\section*{Skewness error in the coverage of a one-sided $t$ interval}

\subsection*{Problem and conventions}

The mean repair time of an EUV scanner is estimated from $n \ge 2$ recorded repair times $X_1,\dots,X_n$. Three premises are made.
\begin{description}
\item[(P1)] The readings are independent and identically distributed, with mean $\mu$ and variance $\sigma^2 > 0$.
\item[(P2)] Their common distribution has a probability density.
\item[(P3)] Their moments are finite: those of every order in the first derivation, and those up to the eighth in the second.
\end{description}
The sample mean, the sample variance and the $t$ statistic are
\begin{equation}
\bar X = \frac1n \sum_{i=1}^n X_i, \qquad
s^2 = \frac{1}{n-1} \sum_{i=1}^n (X_i - \bar X)^2, \qquad
T = \frac{\sqrt n\,(\bar X - \mu)}{s}.
\end{equation}
The standardised readings are $Y_i = (X_i - \mu)/\sigma$, and $Y$ denotes any one of them. Their skewness is $g = E[Y^3]$ and their kurtosis is $\beta = E[Y^4]$. The standard normal distribution function and density are $\Phi$ and $\phi$, so that $\phi''(z) = (z^2 - 1)\phi(z)$. The expansion parameter is $\varepsilon = n^{-1/2}$. The symbol $O(\cdot)$ refers to $n \to \infty$ with the distribution of the readings held fixed. Its constant may depend on that distribution and is uniform for $z$ in any bounded interval.

The result to be established is
\begin{equation}\label{eq:result}
P(T \le z) = \Phi(z) + \frac{g\,(2z^2 + 1)\,\phi(z)}{6\sqrt n} + O(1/n).
\end{equation}
\begin{description}
\item[(a)] Derive it from cumulants, by Fourier inversion.
\item[(b)] Derive it again by integrating over the region that the event $T \le z$ occupies in the plane of the first two sample moments.
\item[(c)] State what each route assumes.
\item[(d)] Find the coverage of one-sided and symmetric two-sided $t$ intervals for the mean repair time.
\end{description}

\subsection*{Preliminaries}

Define the two normalised sums
\begin{equation}
U = \varepsilon \sum_{i=1}^n Y_i, \qquad
V = \varepsilon \sum_{i=1}^n (Y_i^2 - 1).
\end{equation}
Then $\sqrt n\,(\bar X - \mu) = \sigma U$, and the average of the $Y_i^2$ is $1 + \varepsilon V$. The average squared deviation of the $Y_i$ from their own mean $\varepsilon U$ is therefore $1 + \varepsilon V - \varepsilon^2 U^2$. By (P1) and (P2) the readings are distinct with probability one, so this quantity is positive and
\begin{equation}\label{eq:TUV}
T = \sqrt{\frac{n-1}{n}}\; T_0, \qquad
T_0 = \frac{U}{\sqrt{1 + \varepsilon V - \varepsilon^2 U^2}}.
\end{equation}
The pair $(U,V)$ is $\varepsilon$ times a sum of $n$ independent copies of the vector $Z = (Y,\, Y^2 - 1)$. It has mean zero and the covariance matrix of $Z$,
\begin{equation}\label{eq:cov}
\Sigma = \begin{pmatrix} 1 & g \\ g & \beta - 1 \end{pmatrix}, \qquad
\det\Sigma = \beta - 1 - g^2 = E\big[(Y^2 - gY - 1)^2\big].
\end{equation}

Premise (P2) has two further consequences. First, a variable with a density lies on the roots of a quadratic with probability zero, so $\det\Sigma > 0$. Second, $Z$ satisfies Cram\'er's condition,
\begin{equation}\label{eq:cramer}
\limsup_{|\xi| \to \infty} \big| E[\exp(\mathrm{i}\,\xi \cdot Z)] \big| < 1.
\end{equation}
To see this, integrate $\exp[\mathrm{i}(\xi_1 y + \xi_2 y^2)]$ over a bounded interval of $y$. If $|\xi_2| \ge |\xi|^{1/2}$, van der Corput's lemma for the second derivative of the phase bounds the integral by a constant times $|\xi|^{-1/4}$. Otherwise, for large $|\xi|$, the first derivative of the phase is monotone and exceeds $|\xi|/2$ in magnitude, and the lemma for the first derivative gives a constant times $|\xi|^{-1}$. A density can be approximated by step functions with arbitrarily small integrated absolute error, so the expectation in \eqref{eq:cramer} tends to zero.

\subsection*{(a) First derivation: cumulants and Fourier inversion}

\paragraph{Step 1. The theorem used.}
The Bhattacharya--Ghosh theorem on smooth functions of means is used in the following form. Let $\bar Z$ be the average of $n$ independent, identically distributed random vectors that have mean zero, have finite moments of every order and satisfy Cram\'er's condition. Let $H$ be infinitely differentiable near the origin, with $H(0) = 0$, and let the limiting normal distribution of $\sqrt n\,H(\bar Z)$ have variance one. Let $W$ be $\sqrt n$ times the Taylor polynomial of $H$ of degree two, evaluated at $\bar Z$, and let $\kappa_r$ be the cumulants of $W$. Then $\kappa_r = O(\varepsilon^{r-2})$ for $r \ge 3$. Moreover, the distribution function of $\sqrt n\,H(\bar Z)$ is obtained, with an error $O(\varepsilon^2)$ uniform on the whole real line, by expanding
\begin{equation}\label{eq:cf}
\psi(\omega) = \exp\left[ \sum_{r \ge 1} \frac{\kappa_r\,(\mathrm{i}\omega)^r}{r!} \right]
\end{equation}
formally to first order in $\varepsilon$ and inverting the Fourier transform term by term. The transform of a function $f$ is taken as $\int e^{\mathrm{i}\omega x} f(x)\,dx$.

Here $\bar Z = (\varepsilon U, \varepsilon V)$, and \eqref{eq:TUV} shows that $T_0 = \sqrt n\,H(\bar Z)$ with $H(x,y) = x\,(1 + y - x^2)^{-1/2}$. This function is smooth near the origin and has the gradient $(1,0)$ there, so the limiting variance is $E[Y^2] = 1$. With \eqref{eq:cramer} and (P3), all the conditions hold. It remains to find $\kappa_1$, $\kappa_2$ and $\kappa_3$.

\paragraph{Step 2. The Taylor polynomial.}
The binomial series gives
\begin{equation}
T_0 = U - \frac{\varepsilon}{2}\,UV + \varepsilon^2 \left( \frac12 U^3 + \frac38 UV^2 \right) + \cdots .
\end{equation}
The term in $\varepsilon^2$ comes from the cubic part of $H$. The polynomial of degree two therefore yields
\begin{equation}\label{eq:W}
W = U - \frac{\varepsilon}{2}\,UV.
\end{equation}

\paragraph{Step 3. Moments of normalised sums.}
Let $A_j = \varepsilon \sum_i a_j(Y_i)$, where each $a_j$ is a polynomial with $E[a_j(Y)] = 0$, and let angle brackets denote the expectation for a single reading. Multiply out a product of such sums. By independence, every term in which some reading occurs just once has expectation zero. For two or three factors, the surviving terms are the $n$ terms in which all indices coincide. For four factors there are, in addition, three ways of grouping the factors into two pairs, each with $n(n-1)$ choices of distinct indices. Hence
\begin{align}
E[A_1 A_2] &= \langle a_1 a_2 \rangle, \qquad
E[A_1 A_2 A_3] = \varepsilon\,\langle a_1 a_2 a_3 \rangle, \\
E[A_1 A_2 A_3 A_4] &= (1 - \varepsilon^2) \big( \langle a_1 a_2 \rangle \langle a_3 a_4 \rangle + \langle a_1 a_3 \rangle \langle a_2 a_4 \rangle + \langle a_1 a_4 \rangle \langle a_2 a_3 \rangle \big) \nonumber \\
&\quad + \varepsilon^2 \langle a_1 a_2 a_3 a_4 \rangle .
\end{align}
In a product of $r$ factors, a surviving term contains at most $\lfloor r/2 \rfloor$ distinct indices, and the prefactor is $n^{-r/2}$. The expectation is thus $O(1)$ for even $r$ and $O(\varepsilon)$ for odd $r$.

Choosing each $a_j$ as $Y$ or $Y^2 - 1$ gives $E[U^2] = 1$ and
\begin{align}
E[UV] &= g, \qquad E[U^3] = \varepsilon g, \qquad E[U^2 V] = \varepsilon\,(\beta - 1), \label{eq:mom3} \\
E[U^3 V] &= 3g\,(1 - \varepsilon^2) + \varepsilon^2 \big( E[Y^5] - g \big) = 3g + O(\varepsilon^2). \label{eq:mom4}
\end{align}
The counting rule gives $E[U^2 V^2] = O(1)$, $E[U^3 V^2] = O(\varepsilon)$ and $E[U^3 V^3] = O(1)$.

\paragraph{Step 4. Cumulants.}
Raise \eqref{eq:W} to the first three powers and insert \eqref{eq:mom3} and \eqref{eq:mom4}:
\begin{align}
E[W] &= -\frac{\varepsilon}{2}\,E[UV] = -\frac12\,\varepsilon g, \\
E[W^2] &= E[U^2] - \varepsilon\,E[U^2 V] + \frac{\varepsilon^2}{4}\,E[U^2 V^2] = 1 + O(\varepsilon^2), \\
E[W^3] &= E[U^3] - \frac{3\varepsilon}{2}\,E[U^3 V] + \frac{3\varepsilon^2}{4}\,E[U^3 V^2] - \frac{\varepsilon^3}{8}\,E[U^3 V^3] \nonumber \\
&= \varepsilon g - \frac92\,\varepsilon g + O(\varepsilon^3) = -\frac72\,\varepsilon g + O(\varepsilon^3).
\end{align}
The second cumulant is $E[W^2] - (E[W])^2$. The third is $E[W^3] - 3E[W^2]E[W] + 2(E[W])^3$, in which the middle term contributes $+\frac32 \varepsilon g$ and the last is $O(\varepsilon^3)$. Therefore
\begin{equation}\label{eq:cumulants}
\kappa_1 = -\frac12\,\varepsilon g, \qquad
\kappa_2 = 1 + O(\varepsilon^2), \qquad
\kappa_3 = -2\,\varepsilon g + O(\varepsilon^3).
\end{equation}
The third cumulant of $U$ is $+\varepsilon g$. At this order, dividing by the sample standard deviation thus reverses the sign of the third cumulant, doubles its magnitude and shifts the mean.

\paragraph{Step 5. Inversion.}
By the theorem, the cumulants of order four and higher do not contribute at first order. Inserting \eqref{eq:cumulants} in \eqref{eq:cf} gives
\begin{equation}
\psi(\omega) = e^{-\omega^2/2} \left[ 1 - \varepsilon g \left( \frac{\mathrm{i}\omega}{2} + \frac{(\mathrm{i}\omega)^3}{3} \right) \right] + O(\varepsilon^2).
\end{equation}
The transform of $\phi$ is $e^{-\omega^2/2}$. Integrating by parts $r$ times shows that the transform of $(-1)^r \phi^{(r)}$ is $(\mathrm{i}\omega)^r e^{-\omega^2/2}$. The terms displayed are therefore the transform of $\phi + \varepsilon g\,(\phi'/2 + \phi'''/3)$. Integration from $-\infty$ to $z$ yields
\begin{align}
P(T_0 \le z) &= \Phi(z) + \varepsilon g \left[ \frac{\phi(z)}{2} + \frac{\phi''(z)}{3} \right] + O(\varepsilon^2) \nonumber \\
&= \Phi(z) + \varepsilon g \left[ \frac12 + \frac{z^2 - 1}{3} \right] \phi(z) + O(\varepsilon^2). \label{eq:T0}
\end{align}
The last bracket equals $(2z^2 + 1)/6$.

\paragraph{Step 6. The divisor $n-1$.}
By \eqref{eq:TUV}, $P(T \le z) = P(T_0 \le \rho z)$ with $\rho = \sqrt{n/(n-1)} = 1 + O(\varepsilon^2)$. Let $G(z)$ be the sum of the two explicit terms in \eqref{eq:T0}. The function $z\,G'(z)$ is a polynomial times $\phi(z)$ and is bounded uniformly in $z$ and $n$. By the mean value theorem, $G(\rho z) - G(z) = O(\varepsilon^2)$ uniformly in $z$. Thus \eqref{eq:T0} holds for $T$ as well, which proves \eqref{eq:result}.

\subsection*{(b) Second derivation: integration over a region of the plane}

\paragraph{Step 1. The event as a region.}
Introduce the self-normalised sum $R = U/\sqrt{1 + \varepsilon V}$. Since $1 + \varepsilon V - \varepsilon^2 U^2 > 0$, it obeys $R^2 < n$, and \eqref{eq:TUV} becomes
\begin{equation}
T = R\,\sqrt{\frac{n-1}{n - R^2}}.
\end{equation}
The right side increases strictly from $-\infty$ to $\infty$ as $R$ runs from $-\sqrt n$ to $\sqrt n$. Solving $T = z$ for $R$ shows that $T \le z$ is the same event as $R \le c$, where
\begin{equation}\label{eq:c}
c = z\,\sqrt{\frac{n}{n - 1 + z^2}} = z + \frac{\varepsilon^2}{2}\,z\,(1 - z^2) + O(\varepsilon^4).
\end{equation}
Hence $P(T \le z)$ is the probability that $(U,V)$ falls in the region
\begin{equation}
D = \big\{ (u,v) : \; v > -1/\varepsilon, \;\; u \le c\,\sqrt{1 + \varepsilon v} \, \big\}.
\end{equation}
The square root is a concave function of $v$. For $c \ge 0$ the region $D$ is therefore convex. For $c < 0$ it is the half-plane $v > -1/\varepsilon$ with a convex subset removed.

\paragraph{Step 2. The theorem used.}
The multivariate Edgeworth theorem for sums is used in the following form. Let independent, identically distributed vectors have mean zero, a non-singular covariance matrix and finite fourth moments, and let them satisfy Cram\'er's condition. Then, uniformly over convex Borel sets $B$, their normalised sum obeys
\begin{equation}\label{eq:edge}
P\big( (U,V) \in B \big) = \iint_B (p + \varepsilon q)\,du\,dv + O(\varepsilon^2).
\end{equation}
Here $p(u,v)$ is the centred normal density with the same covariance matrix, and
\begin{equation}\label{eq:q}
q = -\frac16 \left( m_{30}\,\partial_u^3 + 3m_{21}\,\partial_u^2 \partial_v + 3m_{12}\,\partial_u \partial_v^2 + m_{03}\,\partial_v^3 \right) p,
\end{equation}
where the coefficients are the third moments of one summand. For the vector $Z$ they are $m_{jl} = E[Y^j (Y^2 - 1)^l]$, and in particular $m_{30} = g$.

The fourth moments of $Z$ are finite because $E[Y^8]$ is finite. The other conditions are \eqref{eq:cov} and \eqref{eq:cramer}. By Step 1, $D$ is a convex set or the difference of two nested convex sets, so \eqref{eq:edge} holds for $B = D$.

\paragraph{Step 3. Straightening the boundary.}
Both $p$ and $q$ are polynomials times a non-degenerate Gaussian function. There are therefore positive constants $K$ and $\lambda$, independent of $n$, such that
\begin{equation}\label{eq:gauss}
p + |q| \le K\,e^{-\lambda (u^2 + v^2)}.
\end{equation}
If a set $S$ has, at each $v$, a section of length at most $\ell(v)$ in the $u$ direction, it follows that
\begin{equation}\label{eq:strip}
\iint_S (p + |q|)\,du\,dv \le K \int_{-\infty}^{\infty} \ell(v)\,e^{-\lambda v^2}\,dv.
\end{equation}
For $x \ge -1$, the square root differs from its tangent at $x = 0$ by
\begin{equation}
0 \le 1 + \frac{x}{2} - \sqrt{1 + x} = \frac{x^2}{2\,\big( 1 + \sqrt{1 + x} \big)^2} \le \frac{x^2}{2}.
\end{equation}
Put $x = \varepsilon v$ and use \eqref{eq:c}. For $v > -1/\varepsilon$ and $z$ in a bounded interval,
\begin{equation}
\left| c\,\sqrt{1 + \varepsilon v} - z - \frac{\varepsilon z v}{2} \right|
\le |c - z| \left( 1 + \frac{\varepsilon |v|}{2} \right) + \frac{|z|\,\varepsilon^2 v^2}{2}
\le K' \varepsilon^2 (1 + v^2),
\end{equation}
with a constant $K'$. This compares $D$ with the tilted half-plane
\begin{equation}
L = \big\{ (u,v) : \; u \le z + \varepsilon z v/2 \big\}.
\end{equation}
In the range $v > -1/\varepsilon$ the two sets differ by a strip of width at most $K' \varepsilon^2 (1 + v^2)$, which contributes $O(\varepsilon^2)$ by \eqref{eq:strip}. The part of $L$ with $v \le -1/\varepsilon$ contributes $O(e^{-\lambda n})$ by \eqref{eq:gauss}. Consequently
\begin{equation}\label{eq:split}
P(T \le z) = \iint_L p\,du\,dv + \varepsilon \iint_L q\,du\,dv + O(\varepsilon^2).
\end{equation}

\paragraph{Step 4. The normal term.}
Let $(U_*,V_*)$ have the density $p$. The first integral in \eqref{eq:split} is the probability that $U_* - \varepsilon z V_*/2 \le z$. This linear combination is normal with mean zero, and by \eqref{eq:cov} its variance is
\begin{equation}
\tau^2 = 1 - \varepsilon g z + \frac{\varepsilon^2 z^2}{4}\,(\beta - 1),
\end{equation}
which is positive because $\Sigma$ is positive definite. The probability is $\Phi(z/\tau)$. Since $z/\tau = z + \varepsilon g z^2/2 + O(\varepsilon^2)$, Taylor's theorem gives
\begin{equation}\label{eq:tilt}
\iint_L p\,du\,dv = \Phi(z) + \frac{\varepsilon g}{2}\,z^2 \phi(z) + O(\varepsilon^2).
\end{equation}
The skewness enters this term as the covariance of $U$ and $V$.

\paragraph{Step 5. The correction term.}
The set $L$ differs from the half-plane $u \le z$ by two wedges of width $\varepsilon |z v|/2$. By \eqref{eq:strip}, replacing $L$ by that half-plane changes the integral of $q$ by $O(\varepsilon)$, and so changes \eqref{eq:split} by $O(\varepsilon^2)$.

Over the half-plane, integrate first in $v$ along the whole line. The last three terms of \eqref{eq:q} are derivatives with respect to $v$ of functions that vanish at infinity, so they give zero. In the first term, the integral of $p$ over $v$ is the marginal density $\phi(u)$. Hence
\begin{equation}\label{eq:skew}
\iint_{u \le z} q\,du\,dv = -\frac{g}{6} \int_{-\infty}^{z} \phi'''(u)\,du = -\frac{g}{6}\,(z^2 - 1)\,\phi(z).
\end{equation}
The skewness enters this term as the third moment of a single reading.

\paragraph{Step 6. The sum.}
Insert \eqref{eq:tilt} and \eqref{eq:skew} in \eqref{eq:split}:
\begin{equation}
P(T \le z) = \Phi(z) + \varepsilon g \left[ \frac{z^2}{2} - \frac{z^2 - 1}{6} \right] \phi(z) + O(\varepsilon^2).
\end{equation}
The bracket equals $(2z^2 + 1)/6$, which proves \eqref{eq:result} a second time.

If the known $\sigma$ replaced $s$, the statistic would be $U$ and the region would be the half-plane $u \le z$ itself. The first-order term would then be $\varepsilon$ times \eqref{eq:skew}. For $|z| > 1$ and $g \ne 0$, its sign is opposite to that of the first-order term for $T$. The reversal is caused by the tilt of the boundary in \eqref{eq:tilt}.

The sum formed in Step 6 is plotted with its two parts, the tilt term $z^2\phi(z)/2$ and the third-moment term $-(z^2-1)\phi(z)/6$; all three are divided by $\varepsilon g$ and, being even in $z$, are shown for $z \ge 0$ only. The third-moment term, which is the whole first-order term for $U$, turns negative beyond $z = 1$. There the tilt term outweighs it, so the sum for $T$ stays positive at every $z$.

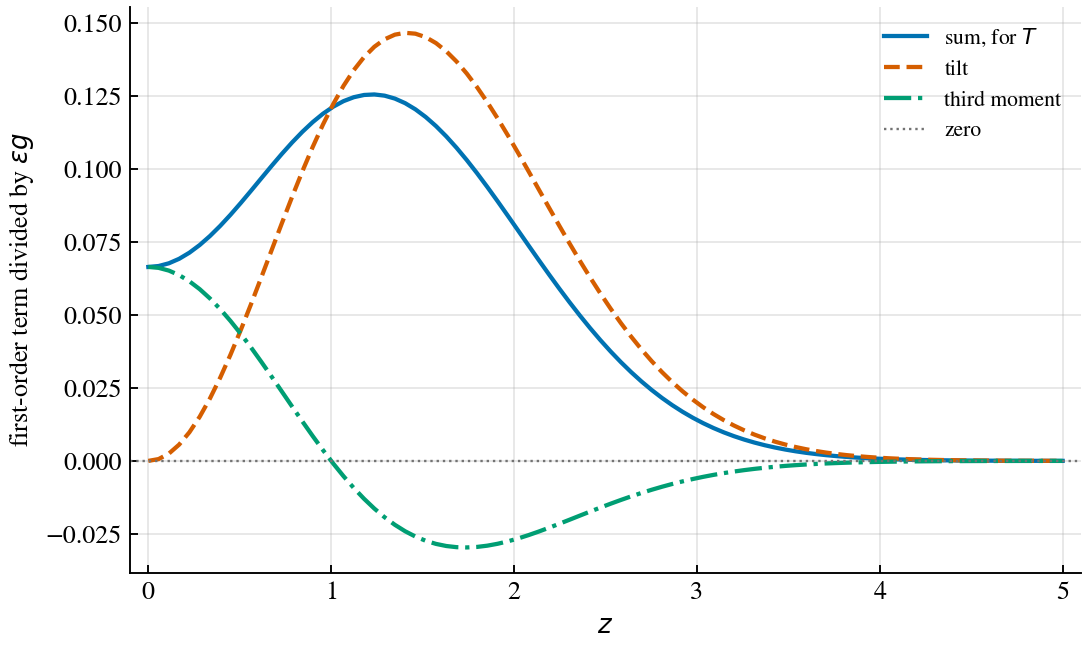

\subsection*{(c) What each route assumes}

\paragraph{Both routes.}
Both use (P1) to make $(U,V)$ a normalised sum of independent copies of one vector. Both use (P2) to ensure that $s > 0$ and that Cram\'er's condition holds. Neither restricts the sign or the size of $g$, and neither uses an intermediate result of the other. Both are statements about $n \to \infty$ for a fixed distribution, and neither supplies a numerical value for the constant in the remainder.

\paragraph{The first route.}
The information it takes from the statistic is local: $H$ is smooth near the origin, and its Taylor polynomial of degree two is known. Moments of every order are assumed so that every cumulant in \eqref{eq:cf} exists. These are the cumulants of the polynomial $W$, and no moment of $T$ is assumed to exist. Two steps rest on the Bhattacharya--Ghosh theorem: the order of the cumulants beyond the third, and the passage from a formal series for the transform to a distribution function with a controlled error. The conclusion is uniform over all real $z$.

\paragraph{The second route.}
The information it takes from the statistic is global: the event $T \le z$ is a convex region or a difference of two such regions. The theorem it quotes concerns plain sums, and the nonlinearity of $T$ is handled by the explicit bounds of Step 3. It needs a finite eighth moment, because the theorem asks for the fourth moment of $Y^2 - 1$. It also needs $\det\Sigma > 0$, so that the density $p$ exists and obeys \eqref{eq:gauss}. The constant $K'$ depends on the range of $z$, so the conclusion is proved uniformly on bounded intervals. The second route thus asks for fewer moments, and the first gives the wider uniformity.

\paragraph{Moments cannot replace (P2).}
Let the readings take two values, the larger with probability $w$, where $0 < w < 1$. All moments are finite, and Steps 3 and 4 of the first route hold unchanged. The statistic $T$ is now a function of the binomial count of larger values. By Stirling's formula, the count nearest to $nw$ has a probability asymptotic to $[2\pi n w(1-w)]^{-1/2}$. For that count, $\bar X - \mu = O(1/n)$ and $s \to \sigma$, so the value of $T$ tends to zero. The distribution function of $T$ therefore has a jump of order $n^{-1/2}$ near $z = 0$. A continuous function misses it, on one side of the jump, by at least half the jump. Hence \eqref{eq:result}, with its uniform remainder $O(1/n)$, is false for these readings.

\subsection*{(d) Coverage of intervals for the mean repair time}

Fix $0 < \alpha < 1/2$. Let $z_\alpha$ and $t_\alpha$ be the points exceeded with probability $\alpha$ by a standard normal variable and by a Student variable with $n - 1$ degrees of freedom. For normal readings, $T$ has the Student distribution and $g = 0$. Equation \eqref{eq:result} then shows that the Student distribution function is $\Phi + O(1/n)$. Since $\phi(z_\alpha) > 0$, it follows that $t_\alpha = z_\alpha + O(1/n)$. Define
\begin{equation}\label{eq:Delta}
\Delta = \frac{g\,(2z_\alpha^2 + 1)\,\phi(z_\alpha)}{6\sqrt n}.
\end{equation}

The upper confidence bound $\bar X + t_\alpha s/\sqrt n$ covers $\mu$ when $T \ge -t_\alpha$. The lower bound $\bar X - t_\alpha s/\sqrt n$ covers $\mu$ when $T \le t_\alpha$. Under (P1) and (P2), $T$ takes any given value with probability zero. The first-order term of \eqref{eq:result} is even in $z$, so it equals $\Delta$ at both $z_\alpha$ and $-z_\alpha$. Therefore
\begin{align}
P\big( \mu \le \bar X + t_\alpha s/\sqrt n \big) &= 1 - \alpha - \Delta + O(1/n), \label{eq:upper} \\
P\big( \mu \ge \bar X - t_\alpha s/\sqrt n \big) &= 1 - \alpha + \Delta + O(1/n). \label{eq:lower}
\end{align}
For $g > 0$ and sufficiently large $n$, the upper bound covers less often than its nominal level states, and the lower bound more often. For the symmetric two-sided interval,
\begin{equation}
P(-t_\alpha \le T \le t_\alpha) = (1 - \alpha + \Delta) - (\alpha + \Delta) + O(1/n) = 1 - 2\alpha + O(1/n).
\end{equation}
The error of order $n^{-1/2}$ cancels in the total coverage. It remains in the division of the misses: to first order, the interval lies wholly below $\mu$ with probability $\alpha + \Delta$ and wholly above it with probability $\alpha - \Delta$.

\paragraph{A model for the repair times.}
Assume that the repair times follow a gamma distribution with an assumed shape parameter $k = 2$ and any scale $\theta$. The figures below belong to this model. It has a density and finite moments of every order. Its variance is $k\theta^2$ and its third central moment is $2k\theta^3$, so $g = 2/\sqrt k = 1.41$.

Take $n = 40$ repairs and $\alpha = 0.05$. Then $z_\alpha = 1.645$ and $\phi(z_\alpha) = 0.1031$, and \eqref{eq:Delta} gives $\Delta = 0.0246$. The table lists the one-sided coverages \eqref{eq:upper} and \eqref{eq:lower}, without their $O(1/n)$ remainders, for a nominal level of 95\%.
\begin{center}
\begin{tabular}{cccc}
$n$ & $\Delta$ & upper bound (\%) & lower bound (\%) \\
\hline
40 & 0.0246 & 92.5 & 97.5 \\
160 & 0.0123 & 93.8 & 96.2 \\
640 & 0.0062 & 94.4 & 95.6
\end{tabular}
\end{center}
To the same order, the two-sided interval has its nominal coverage of 90\% in every row. Quadrupling the number of repairs halves $\Delta$. The condition $|\Delta| \le \eta$ for a tolerance $\eta$ is equivalent to
\begin{equation}
n \ge \left[ \frac{g\,(2z_\alpha^2 + 1)\,\phi(z_\alpha)}{6\eta} \right]^2 ,
\end{equation}
which for $\eta = 0.01$ requires at least 243 repairs.

\paragraph{Removing the first-order error.}
When $g$ is known, as it is in the model, replace $t_\alpha$ in the upper bound by $t_\alpha + \delta$, where
\begin{equation}
\delta = \frac{g\,(2z_\alpha^2 + 1)}{6\sqrt n}.
\end{equation}
By \eqref{eq:result}, the probability of a miss becomes $\alpha - \delta\,\phi(z_\alpha) + \Delta + O(1/n)$. Since $\delta\,\phi(z_\alpha) = \Delta$, this is $\alpha + O(1/n)$.

For $n = 40$, the values are $t_\alpha = 1.685$ and $\delta = 0.239$. With made-up readings that give $\bar X = 6.4$ hours and $s = 4.3$ hours, the uncorrected upper bound on the mean repair time is 7.55 hours. The corrected bound, whose coverage is $1 - \alpha + O(1/n)$ in the model, is 7.71 hours.